# Symmetry of phonon spectra and the 1/48 wedge of fcc silver

**Conventions.** The crystal is harmonic and periodic, with real force constants whose lattice sums converge absolutely. Atom $\kappa$ of cell $l$ rests at $x(l\kappa)=x(l)+x(\kappa)$, has mass $M_\kappa$ and displacement $u(l\kappa)$. The energy is

$$U=\tfrac12\sum_{l\kappa,\,l'\kappa'}u(l\kappa)^T\,\Phi(l\kappa;l'\kappa')\,u(l'\kappa'),$$

where each $\Phi(l\kappa;l'\kappa')$ is a 3×3 block of second derivatives, so that $\Phi(l\kappa;l'\kappa')^T=\Phi(l'\kappa';l\kappa)$. The dynamical matrix has the blocks

$$D(\kappa\kappa'|q)=\frac{1}{\sqrt{M_\kappa M_{\kappa'}}}\sum_{l'}\Phi(l\kappa;l'\kappa')\,e^{iq\cdot[x(l')-x(l)]}.$$

With $u(l\kappa)=M_\kappa^{-1/2}e(\kappa)\,e^{iq\cdot x(l)-i\omega t}$ the equations of motion become $D(q)e=\omega^2e$. The crystal is stable, $\omega^2\ge0$, and branches $j$ are numbered by ascending frequency. Since $e^{iG\cdot x(l)}=1$ for a reciprocal lattice vector $G$, $D(q+G)=D(q)$.

## Problem 1. Force constants under a space-group operation

The operation $\{S|v\}$ sends $x$ to $Sx+v$, with $S$ orthogonal, and maps the crystal onto itself. Find the relation it imposes on $\Phi$.

**Solution.** Let site $(l\kappa)$ go to site $(LK)$, so that $x(LK)=Sx(l\kappa)+v$. Shifting $l$ by a lattice vector $r$ shifts the image by the lattice vector $Sr$. Hence $K=F(\kappa)$ depends on $\kappa$ alone, and $F$ is a permutation of the basis atoms that keeps the species, so $M_K=M_\kappa$.

The operation carries a displacement pattern $u$ into $u'(LK)=Su(l\kappa)$, which has the same energy. Written out, $U[u']=U[u]$ is

$$\sum u(l\kappa)^TS^T\Phi(LK;L'K')S\,u(l'\kappa')=\sum u(l\kappa)^T\Phi(l\kappa;l'\kappa')\,u(l'\kappa').$$

This holds for every $u$, and both quadratic forms have symmetric kernels, so the kernels agree:

$$\Phi(LK;L'K')=S\,\Phi(l\kappa;l'\kappa')\,S^T.$$

## Problem 2. Transformation of the dynamical matrix

Express $D(Sq)$ through $D(q)$.

**Solution.** Problem 1 gives

$$D(KK'|Sq)=\frac{1}{\sqrt{M_\kappa M_{\kappa'}}}\sum_{l'}S\,\Phi(l\kappa;l'\kappa')\,S^T\,e^{iSq\cdot[x(L')-x(L)]}.$$

The cell vector of the image is $x(L)=Sx(l)+Sx(\kappa)+v-x(K)$. Define the phase

$$\theta_\kappa(q)=Sq\cdot[x(K)-Sx(\kappa)-v],\qquad K=F(\kappa).$$

Because $Sq\cdot Sx=q\cdot x$, the exponent contains

$$Sq\cdot[x(L')-x(L)]=q\cdot[x(l')-x(l)]+\theta_\kappa-\theta_{\kappa'}.$$

The two phases do not depend on $l'$ and leave the sum:

$$D(KK'|Sq)=e^{i\theta_\kappa}\,S\,D(\kappa\kappa'|q)\,S^T\,e^{-i\theta_{\kappa'}}.$$

Collect the factors in a matrix with the blocks

$$\Gamma(K\kappa|q)=S\,\delta_{K,F(\kappa)}\,e^{i\theta_\kappa(q)}.$$

Then $D(Sq)=\Gamma D(q)\Gamma^\dagger$.

## Problem 3. Unitarity and its consequence

Show that $\Gamma$ is unitary and compare the frequencies at $q$ and $Sq$.

**Solution.** The blocks of $\Gamma^\dagger\Gamma$ are

$$\sum_K\delta_{K,F(\kappa)}\,\delta_{K,F(\kappa')}\,e^{-i\theta_\kappa+i\theta_{\kappa'}}\,S^TS=\delta_{\kappa\kappa'}\,1,$$

since $F$ is a permutation and $S^TS=1$. Therefore $\Gamma^\dagger=\Gamma^{-1}$ and

$$\boxed{D(Sq)=\Gamma(q;\{S|v\})\,D(q)\,\Gamma^{-1}(q;\{S|v\})}$$

If $D(q)e=\omega^2e$, then $D(Sq)\,\Gamma e=\omega^2\,\Gamma e$. The two matrices have the same eigenvalues with the same multiplicities, and with ascending numbering $\omega_j(Sq)=\omega_j(q)$.

## Problem 4. A case in which the phase matters

A model chain of period $a$ has masses $m_1$ at $0$ and $m_2$ at $a/2$, joined by equal springs $k$. Displacements are along the chain. Construct $\Gamma$ for inversion about atom 1 and verify the law.

**Solution.** Atom 1 is linked to atom 2 of its own cell and to atom 2 of the cell before it, so

$$D(q)=\begin{pmatrix}2k/m_1&-k(1+e^{-iqa})/\sqrt{m_1m_2}\\-k(1+e^{iqa})/\sqrt{m_1m_2}&2k/m_2\end{pmatrix}.$$

Here $S=-1$, $v=0$, and each atom goes to its own species. The phases are $\theta_1=0$ and $\theta_2=-q(a/2+a/2)=-qa$, which gives

$$\Gamma=-\begin{pmatrix}1&0\\0&e^{-iqa}\end{pmatrix}.$$

The transformation multiplies the upper right element by $e^{iqa}$ and turns $1+e^{-iqa}$ into $1+e^{iqa}$. The lower left element changes conjugately, and the diagonal stays. The result is $D(-q)$, as required. With $\theta_2$ left out, the off-diagonal elements would stay as they were, and the law would fail wherever $\sin qa\neq0$.

## Problem 5. Reversal of the wave vector without an inversion centre

(a) Relate $D(-q)$ to $D(q)$ for any crystal obeying the conventions. (b) Check the consequence on the chain of Problem 4 with alternating springs $k_1\ne k_2$ and $m_1\neq m_2$. (c) State the symmetry of the spectrum.

**Solution.** (a) The force constants are real, so conjugation of the lattice sum reverses only the sign of $q$:

$$\boxed{D(-q)=D(q)^*}$$

The symmetry of $\Phi$ together with lattice periodicity makes $D(q)$ Hermitian, so $\omega^2$ is real. Conjugating $D(q)e=\omega^2e$ gives $D(-q)e^*=\omega^2e^*$, hence $\omega_j(-q)=\omega_j(q)$.

(b) An inversion would have to send an atom 1 to an atom 1, because the masses differ. It would then send the spring on its right to a spring on the left of an atom 1, which $k_1\neq k_2$ forbids. The chain has no inversion centre. Its dynamical matrix has diagonal elements $(k_1+k_2)/m_1$ and $(k_1+k_2)/m_2$ and upper right element $-(k_1+k_2e^{-iqa})/\sqrt{m_1m_2}$. Its trace is independent of $q$, and

$$\det D(q)=\frac{(k_1+k_2)^2-|k_1+k_2e^{-iqa}|^2}{m_1m_2}=\frac{2k_1k_2(1-\cos qa)}{m_1m_2}.$$

Trace and determinant are even in $q$, so both frequencies are even too.

(c) Together with Problem 3,

$$\boxed{\omega_j(Sq)=\omega_j(q)=\omega_j(-q)}$$

The spectrum is invariant under every $S$ of the point group and every $-S$. These matrices form the Laue group, which is the point group with inversion added if it was missing.

## Problem 6. The wedge for $O_h$ and $T_d$

(a) Show that for both point groups 1/48 of the Brillouin zone determines the spectrum. (b) Find this wedge for an fcc lattice with cubic lattice parameter $a$.

**Solution.** (a) In cubic axes $O_h$ consists of the $6\cdot8=48$ signed permutations of $(x,y,z)$. The group $T_d$ keeps the tetrahedron with vertices $(1,1,1)$, $(1,-1,-1)$, $(-1,1,-1)$, $(-1,-1,1)$. It consists of the 24 signed permutations whose three signs have product $+1$. Inversion has sign product $-1$ and supplies the other 24. The Laue group is $O_h$ in both cases.

Any wave vector can be brought to $x\ge y\ge z\ge0$ by choosing signs and then ordering the components. If the magnitudes are distinct and nonzero, exactly one of the 48 operations does this. The zone is the set of points no farther from the origin than from any other $G$. It is mapped onto itself, because $|Sq-SG|=|q-G|$ and $S$ permutes the vectors $G$. The 48 images of the ordered part therefore fill the zone, overlapping only on boundaries of zero volume.

(b) Write $q=(2\pi/a)(x,y,z)$. The reciprocal lattice vectors have components all even or all odd, with two points per cube of side 2, so the zone has volume $8/2=4$ in these units. The planes bisecting the vectors of type $(2,0,0)$ and $(1,1,1)$ confine the zone to

$$|x|,|y|,|z|\le1,\qquad |x|+|y|+|z|\le\tfrac32.$$

In the positive octant the map $q\to(1,1,1)-q$ exchanges the parts of the unit cube below and above $x+y+z=3/2$. The allowed part has volume $1/2$, and all eight octants give 4. This equals the volume of the zone, so no further plane cuts anything off. The wedge is

$$1\ge x\ge y\ge z\ge0,\qquad x+y+z\le\tfrac32,$$

with volume $4/48=1/12$.

## Problem 7. A dynamical matrix for silver

Treat fcc Ag, with one atom of mass $M$ per primitive cell, in a model with force constants between nearest neighbours alone. Fix them by the compiled room-temperature values listed by D. N. Blaschke: $C_{11}=$ 123.99 GPa, $C_{12}=$ 93.67 GPa, $C_{44}=$ 46.12 GPa.

**Solution.** The neighbour at $(a/2)(1,1,0)$ is kept in place by $z\to-z$ and by $x\leftrightarrow y$. By Problem 1 its force-constant block has the form

$$\Phi=-\begin{pmatrix}\alpha&\gamma&0\\\gamma&\alpha&0\\0&0&\beta\end{pmatrix}.$$

The cubic operations generate the other eleven blocks. A rigid shift costs no energy, so the on-site block is minus the sum of all twelve. With $c_x=\cos\pi x$, $s_x=\sin\pi x$ and likewise for $y,z$,

$$MD_{xx}=4\alpha(2-c_xc_y-c_xc_z)+4\beta(1-c_yc_z),\qquad MD_{xy}=4\gamma s_xs_y,$$

and the other elements follow by permuting the axes.

For small $q$,

$$MD_{xx}\to a^2\left[\alpha q_x^2+\tfrac12(\alpha+\beta)(q_y^2+q_z^2)\right],\qquad MD_{xy}\to a^2\gamma q_xq_y.$$

An unstressed cubic continuum of density $\rho=4M/a^3$ has $\rho D_{xx}=C_{11}q_x^2+C_{44}(q_y^2+q_z^2)$ and $\rho D_{xy}=(C_{12}+C_{44})q_xq_y$. Comparison gives

$$\alpha=\frac{aC_{11}}4,\qquad\beta=\frac{aC_{44}}2-\frac{aC_{11}}4,\qquad\gamma=\frac{a(C_{12}+C_{44})}4.$$

Thus $\alpha/a=$ 31.0 GPa, $\beta/a=$ −7.94 GPa and $\gamma/a=$ 34.9 GPa.

With the atom at the origin and $v=0$ the phase vanishes and $\Gamma=S$. A quarter turn about $z$ takes $(x,y,z)$ to $(-y,x,z)$. It exchanges $D_{xx}$ and $D_{yy}$ and reverses $D_{xy}$, in accord with $SD(q)S^T$.

The matrix can change from image to image, although its eigenvalues do not. At $(1,0,0)$ one finds $MD_{xx}=16\alpha=4aC_{11}$, and at $(0,1,0)$ $MD_{xx}=8(\alpha+\beta)=4aC_{44}$. At both points the eigenvalues of $MD$ are $4aC_{11}$ once and $4aC_{44}$ twice. The longitudinal frequency there is 1.64 times the transverse one in this model.

The plot below shows the model frequencies for the silver constants above around the $z=0$ face of the wedge, on straight lines from the origin through X $=(1,0,0)$, W $=(1,\tfrac12,0)$ and K $=(\tfrac34,\tfrac34,0)$ back to the origin. Displacements along $z$ separate from those in the plane. The two transverse branches coincide from the origin to X and split beyond it, and at W the branch along $z$ meets the upper in-plane branch.

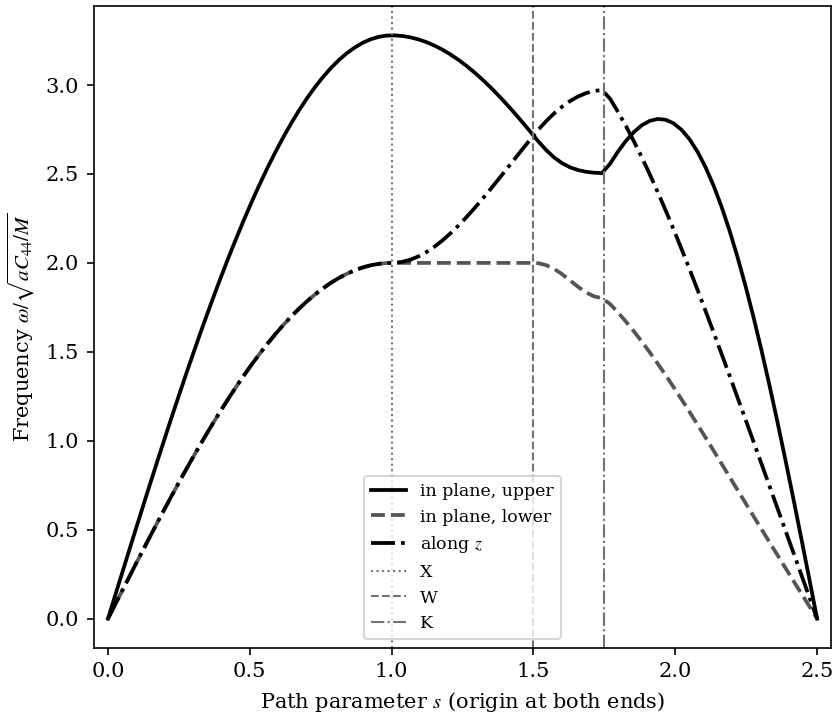

## Problem 8. A zone sum for silver from the wedge

Take all wave vectors in the zone whose components $x,y,z$ are odd multiples of $1/4$. For the model of Problem 7 find the mean frequency over this mesh, in units of $\omega_0=\sqrt{aC_{44}/M}$, by diagonalising in the wedge alone. Check the mean square frequency against the whole zone.

**Solution.** *Points and weights.* The condition $x+y+z\le3/2$ leaves two mesh points in the wedge:

- $A=(\tfrac14,\tfrac14,\tfrac14)$, with 8 images from the choice of signs;
- $B=(\tfrac34,\tfrac14,\tfrac14)$, with $3\cdot8=24$ images.

The mesh has 32 points, and the weights are $1/4$ and $3/4$. Two diagonalisations replace 32.

*Point A.* All diagonal elements of $MD$ are $4\alpha+2\beta$ and all others are $2\gamma$. The eigenvector $(1,1,1)$ and the two directions normal to it give

$$M\omega_L^2=\tfrac a2(C_{11}+2C_{12}+4C_{44}),\qquad M\omega_T^2=\tfrac a2(C_{11}-C_{12}+C_{44}).$$

*Point B.* Here

$$MD=a\begin{pmatrix}P&R&R\\R&Q&R\\R&R&Q\end{pmatrix},\qquad\begin{aligned}P&=\tfrac52C_{11}+C_{44},\\Q&=\tfrac12C_{11}+3C_{44},\\R&=\tfrac12(C_{12}+C_{44}).\end{aligned}$$

The vector $(0,1,-1)$ gives $M\omega_1^2=a(Q-R)$. In the space of $(1,0,0)$ and $(0,1,1)/\sqrt2$ a 2×2 matrix remains, with

$$M\omega_\pm^2=a\left[\frac{P+Q+R}2\pm\sqrt{\frac{(P-Q-R)^2}4+2R^2}\right].$$

| Point | Images | $\omega/\omega_0$ |
|---|---|---|
| $A$ | 8 | 0.910 (twice), 2.32 |
| $B$ | 24 | 1.68, 2.11, 3.02 |

*Mean frequency.* Averaging over three branches with the weights of the two points,

$$\bar\omega=\tfrac13\left[\tfrac14(\omega_L+2\omega_T)+\tfrac34(\omega_1+\omega_-+\omega_+)\right],$$

gives $\bar\omega=$ 2.05 $\omega_0$.

*Check.* The trace is

$$M\,\mathrm{tr}D=(8\alpha+4\beta)(3-c_xc_y-c_yc_z-c_zc_x).$$

Each product of cosines is a mean of $\cos q\cdot r$ over lattice vectors $r\neq0$, and its average over the zone vanishes. Since $8\alpha+4\beta=a(C_{11}+2C_{44})$,

$$\langle\omega^2\rangle=\frac aM(C_{11}+2C_{44}).$$

The trace is invariant under all 48 operations, so its average over the wedge is the same. On the mesh the sum of the three cosine products is $3/2$ at $A$ and $-1/2$ at $B$, and $\tfrac14\cdot\tfrac32-\tfrac34\cdot\tfrac12=0$. The two wedge points thus reproduce the zone average of $\omega^2$, with a root mean square frequency of 2.17 $\omega_0$.

**Result for silver.** Under the stated conventions the $O_h$ symmetry of fcc Ag makes $1\ge x\ge y\ge z\ge0$, $x+y+z\le3/2$ sufficient for the whole spectrum. The numerical frequencies belong to the nearest-neighbour model, while the reduction to 1/48 rests on $D(Sq)=\Gamma D(q)\Gamma^{-1}$ and holds for force constants of any range that obey the conventions.